Low injection in the hole-current limit of a recombination-enhancing buffer

Problem

An n-type buffer occupies 0 ≤ x ≤ w, between the drift layer of a forward-biased bipolar device (x < 0) and the substrate (x > w). Stacking faults at x = w are taken to expand once the hole density there reaches p_th. In low injection that interface stays below p_th while the entering hole current density is below

J₀ = (qD p_th/L)[sinh(w/L) + (SL/D) cosh(w/L)].  (1)

Here q is the elementary charge, D the hole diffusivity, L the diffusion length and S the recombination velocity at the substrate.

(a) Show where low injection enters (1).
(b) Derive the first correction when it is dropped.
(c) Find the form of the correction for a thick buffer.
(d) Evaluate it for a model of a 10 µm 4H-SiC buffer in a 3.3 kV device.

Premises

The state is steady, one-dimensional and isothermal at temperature T. The donors have uniform density N and are fully ionised. The buffer is quasi-neutral, with electron density n = N + p, and the equilibrium hole density is dropped. The carriers are nondegenerate with constant mobilities μ_p and μ_n, so D = μ_p kT/q and the electron diffusivity is bD, where b = μ_n/μ_p > 1.

Recombination follows the Shockley–Read–Hall law without thermal emission from the centres,

R = np/(τn + τ_n p),

with hole lifetime τ and electron lifetime τ_n. Define r = τ_n/τ and L = √(Dτ).

Currents count as positive towards the substrate, which takes up the hole current J_p(w) = qS p(w), with constant S ≥ 0. The total current density J = J_n + J_p is independent of x. The rest of the device fixes the entering hole fraction η = J_p(0)/J, treated as a constant. All these premises stay in force when low injection is dropped.

Solution

(a) Where the assumption enters

Since dn/dx = dp/dx, the currents in an electric field E are

J_p = qμ_p pE − qD dp/dx,
J_n = qbμ_p nE + qbD dp/dx.

Their sum gives qμ_p E = [J − q(b − 1)D dp/dx]/(bn + p). Eliminating E,

J_p = Jp/(bn + p) − qD [b(n + p)/(bn + p)] dp/dx.  (2)

Continuity requires dJ_p/dx = −qR. Measure distance backwards from the substrate and scale:

ξ = (w − x)/L,  W = w/L,  s = SL/D,  ε = p_th/N,
u = p/p_th,  j = J_p L/(qD p_th),  j_t = JL/(qD p_th).

With a prime for d/dξ, equation (2) and continuity become

j = [ε j_t u + b(1 + 2εu)u′]/[b + (b + 1)εu],
j′ = u(1 + εu)/[1 + (1 + r)εu].  (3)

At threshold u(0) = 1 and j(0) = s, and j(W) is the scaled current limit. To first order in ε,

j = u′ + ε j_t u/b + ε[(b − 1)/b] u u′,
j′ = u − εr u².  (4)

Low injection is the step ε → 0. It removes three terms from (4): hole drift in the ohmic field of the total current, the rise of the ambipolar diffusivity above D, and the lengthening of the lifetime p/R above τ. What remains is j₀ = u₀′ and j₀′ = u₀, with solution

u₀ = cosh ξ + s sinh ξ,
j₀ = sinh ξ + s cosh ξ.

Write U = u₀(W) and G = j₀(W). Then J₀ = (qD p_th/L)G, which is (1). The hole density at the entrance is p₀ = U p_th.

(b) The first correction

Put u = u₀ + εu₁ and j = j₀ + εj₁ in (4). The terms of order ε are

u₁′ = j₁ − f,  j₁′ = u₁ − r u₀²,

where f = [j_t u₀ + (b − 1)u₀j₀]/b. The zeroth order already meets the threshold conditions, so u₁(0) = j₁(0) = 0.

Differentiate the combination j₁ cosh(W − ξ) + u₁ sinh(W − ξ). The terms in u₁ and j₁ cancel, leaving −f sinh(W − ξ) − r u₀² cosh(W − ξ). The combination vanishes at ξ = 0 and equals j₁(W) at ξ = W. Hence

j₁(W) = −(j_t/b) I_F − [(b − 1)/b] I_D − r I_R,  (5)

with three integrals over 0 ≤ ξ ≤ W:

I_F = ∫ u₀ sinh(W − ξ) dξ,
I_D = ∫ u₀j₀ sinh(W − ξ) dξ,
I_R = ∫ u₀² cosh(W − ξ) dξ.

The product formulas for hyperbolic functions give I_F. They also give I_R, once u₀² is written as (1 − s²)/2 + [(1 + s²)/2] cosh 2ξ + s sinh 2ξ. Since u₀j₀ = (u₀²)′/2, an integration by parts reduces I_D to I_R:

I_F = (WG − s sinh W)/2,
I_R = [2UG + (1 − 2s²) sinh W − 2s cosh W]/3,
I_D = (I_R − sinh W)/2.  (6)

In (4) the total current is multiplied by ε, so its zeroth-order value j_t = G/η suffices. Dividing εj₁(W) by G gives the corrected limit,

J_lim = J₀(1 + δ),  δ = δ_F + δ_D + δ_R,  (7)

δ_F = −ε I_F/(bη)  (drift in the ohmic field),
δ_D = −ε (b − 1) I_D/(bG)  (ambipolar diffusion),
δ_R = −ε r I_R/G  (longer lifetime).

All three integrands are positive inside the buffer, and b > 1. Each term therefore lowers the limit: to first order, (1) overestimates the permitted hole current.

Both J₀ and δ are proportional to the interface density. The current (7) thus rises with that density as long as 1 + 2δ > 0, and currents below J_lim keep the interface below p_th.

Check of the drift term. Keep this correction alone and set κ = εj_t/b. Then (4) is linear, u′ = j − κu and j′ = u, and its solution is

j = exp(−κξ/2)[s cosh mξ + (1 + κs/2)(sinh mξ)/m],

with m = √(1 + κ²/4). At ξ = W its derivative with respect to κ, taken at κ = 0, is −(WG − s sinh W)/2 = −I_F, in agreement with (5).

(c) Thick buffer

For W ≫ 1, both U and G approach (1 + s)exp(W)/2, and (sinh W)/G approaches 1/(1 + s). By (6), I_F/U tends to [W − s/(1 + s)]/2, I_D/(UG) to 1/3 and I_R/(UG) to 2/3. With εU = p₀/N,

δ ≈ −(p₀/N){[W − s/(1 + s)]/(2bη) + (b − 1)/(3b) + 2r/3}.  (8)

The correction is set by the injection level at the entrance, p₀/N. This exceeds the level at the substrate, ε, by the factor U, which grows exponentially with thickness.

The drift term can be expressed through the ohmic field E₀ = J/(qμ_n N), with J = J₀/η. The ohmic voltage drop E₀w across the buffer, in units of kT/q, is

θ = qE₀w/(kT) = Jw/(qbDN) = εGW/(bη).

Then δ_F = −θ I_F/(WG), which tends to −θ/2 for large W. For a thick buffer θ ≈ (p₀/N)W/(bη), so a small p₀/N does not by itself make θ small. The expansion requires both (1 + r)p₀/N ≪ 1 and θ ≪ 1.

(d) Size in the setting

The thickness is w = 10 µm. The voltage rating appears in none of the equations; the drift layer acts through η. The following are assumed parameters of a model buffer, and the results belong to that model:

N = 2 × 10¹⁸ cm⁻³,  p_th = 10¹⁵ cm⁻³,
D = 2.5 cm²/s,  τ = 25 ns,  S = 5000 cm/s,
b = 7,  r = 1,  η = 0.1.

They give L = 2.50 µm, W = 4, s = 0.500, U = 40.95 and G = 40.94. The low-injection limit (1) is

J₀ = 65.6 A/cm²,

at a total current density of 656 A/cm².

The injection level is ε = 5.00 × 10⁻⁴ at the substrate and p₀/N = 0.0205 at the entrance, and θ = 0.117. The integrals (6) are I_F = 75.1, I_D = 543 and I_R = 1113. The corrections are:

Drift in the ohmic field: δ_F = -5.36 %
Ambipolar diffusion: δ_D = -0.57 %
Longer lifetime: δ_R = -1.36 %
Sum: δ = -7.29 %

The thick-buffer form (8) gives -7.31 %. The drift term is larger in magnitude than the other two together, and it raises |δ| to more than three times p₀/N. The corrected limit is

J_lim = 60.8 A/cm².

With the other parameters fixed, δ is proportional to 1/N. Keeping |δ| below 5 % therefore takes N above 2.9 × 10¹⁸ cm⁻³.

Since dG/dW = U, adding a thickness Δw raises J₀ by the fraction UΔw/(GL). To first order, the current lost through δ is recovered with Δw = −δLG/U = 0.18 µm.

The first-order correction |δ| of (7) and its three parts are compared with the thick-buffer form (8) as the thickness w varies, with N, p_th, η and the other model parameters held at the values above. Form (8) overestimates |δ| in a thin buffer but merges with it once w is a few times L = 2.50 µm. All three parts grow roughly exponentially; the lifetime term is the largest in the thinnest buffers, but the drift term overtakes it, and |δ| passes 5 % before w reaches 10 µm.

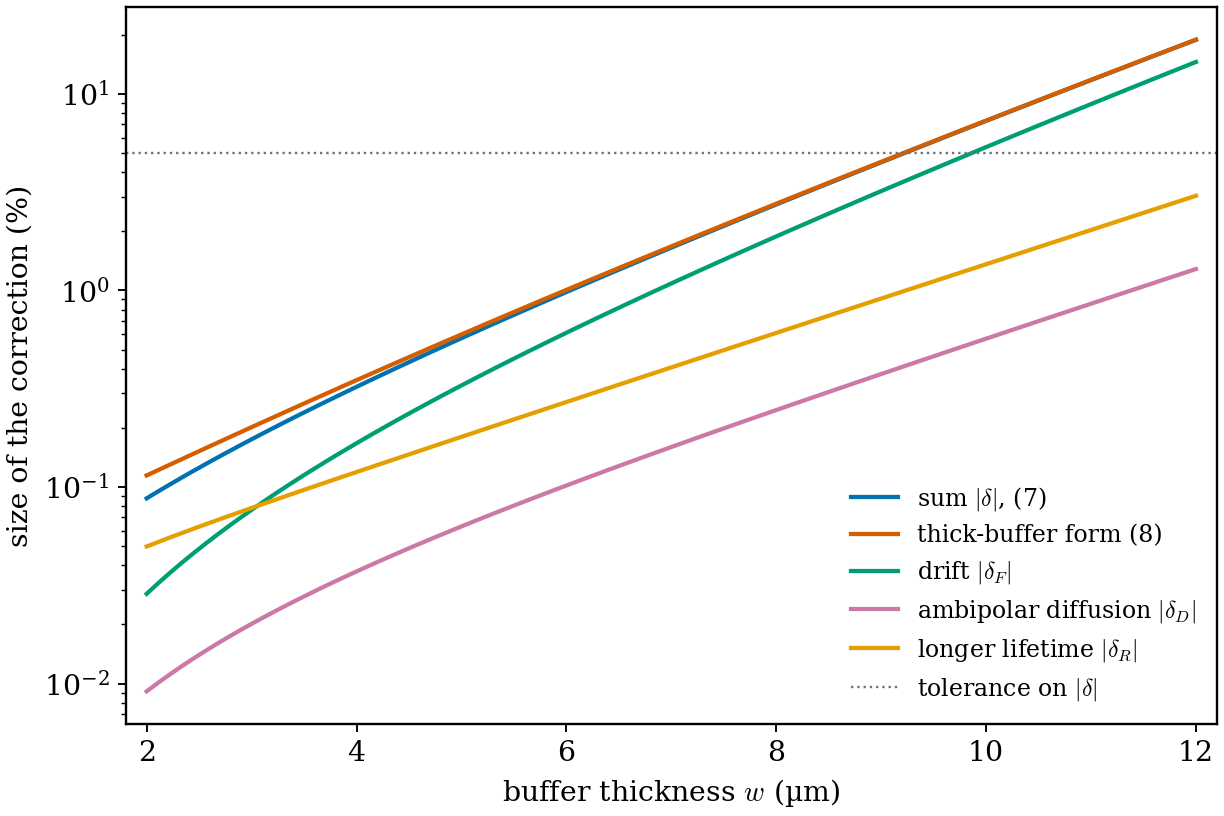

